Hi Nandini,

Use the closed form at $g=0.03$ hartree. Don't cut the contact series after five terms, or after fifty. The reason shows up if you follow one electron-hole pair, created by light at the energy of the M$_1$ saddle point (one negative mass) in our simple cubic model band. The two particles start in the same cell, part, and may meet again. Each meeting multiplies the pair's amplitude by $gB$, where $g$ is the contact attraction and $B$ is the complex amplitude for a free pair to return to a shared cell at that energy. The figure adds up these histories, one segment per term.

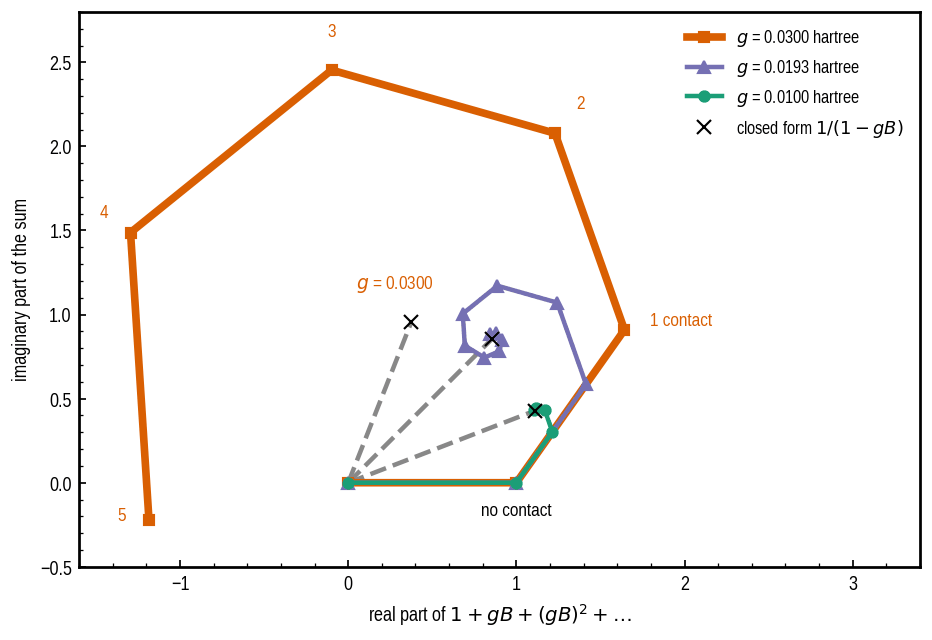

Start at the corner marked "no contact". All three paths leave it in the same direction, because $g$ is real: the band fixes the angle of the step, and the attraction fixes only its length. Every later meeting turns the next segment by that same angle and rescales it by the same factor.

So one segment decides whether the series converges. On the orange path, the step from "no contact" to "1 contact" goes about 0.64 to the right and 0.91 up, so its length is

$$|gB|\approx\sqrt{0.64^2+0.91^2}\approx1.11 .$$

This is above 1, so each further meeting adds a longer segment than the last. The length is proportional to $g$, which puts the limit of the series at about $0.03/1.11\approx0.027$ hartree. The purple and green paths are below it and wind inwards to their crosses.

Now find the orange corner that lies closest to the orange path's own cross, the one labelled $g=0.0300$. It is the origin, where not a single term has been added. Every contact you include makes the answer worse.

The pair itself does nothing dramatic at 0.027 hartree. The full amplitude $s$ obeys $s=1+gBs$: either the pair goes on without a meeting, or it meets once and faces the same choice again. Solving for $s$ gives $1/(1-gB)$, with no need for the series to converge. A true divergence would need $gB=1$, which no real $g$ can reach here, because $B$ has an imaginary part: there are free pair states at this very energy. You can check this on the dashed lines, whose lengths are the magnitudes of $s$. The one for $g=0.03$ is shorter than the one for $g=0.0193$, even though its series is the one that runs away. What fails is the bookkeeping by number of contacts.

The same dashed line gives you the phase for your fit. After these meetings the pair passes through the saddle-point region, and then it can go through a second, identical set of meetings before it recombines. The square-root term in the spectrum therefore carries $s^2$, and its phase is turned by twice the angle between the dashed line and the horizontal axis. Both axes have the same scale, so you can use a protractor, or take the arctangent from the coordinates of the cross.

Before you put that number in, compare it with the middle line. That one stands at 45°, so its turn is 90°, and the M$_1$ saddle has taken on the leading line shape of M$_2$, the saddle with two negative masses. Your line is clearly steeper, so your saddle has gone past M$_2$. At this coupling, don't read the number of negative masses from the fitted phase alone.

One limit on all this: the attraction acts only when both particles share a cell. If your spectra show a resolved hydrogen-like exciton series, the long-range Coulomb part matters, and a single constant phase won't describe them.

Best,
Mateus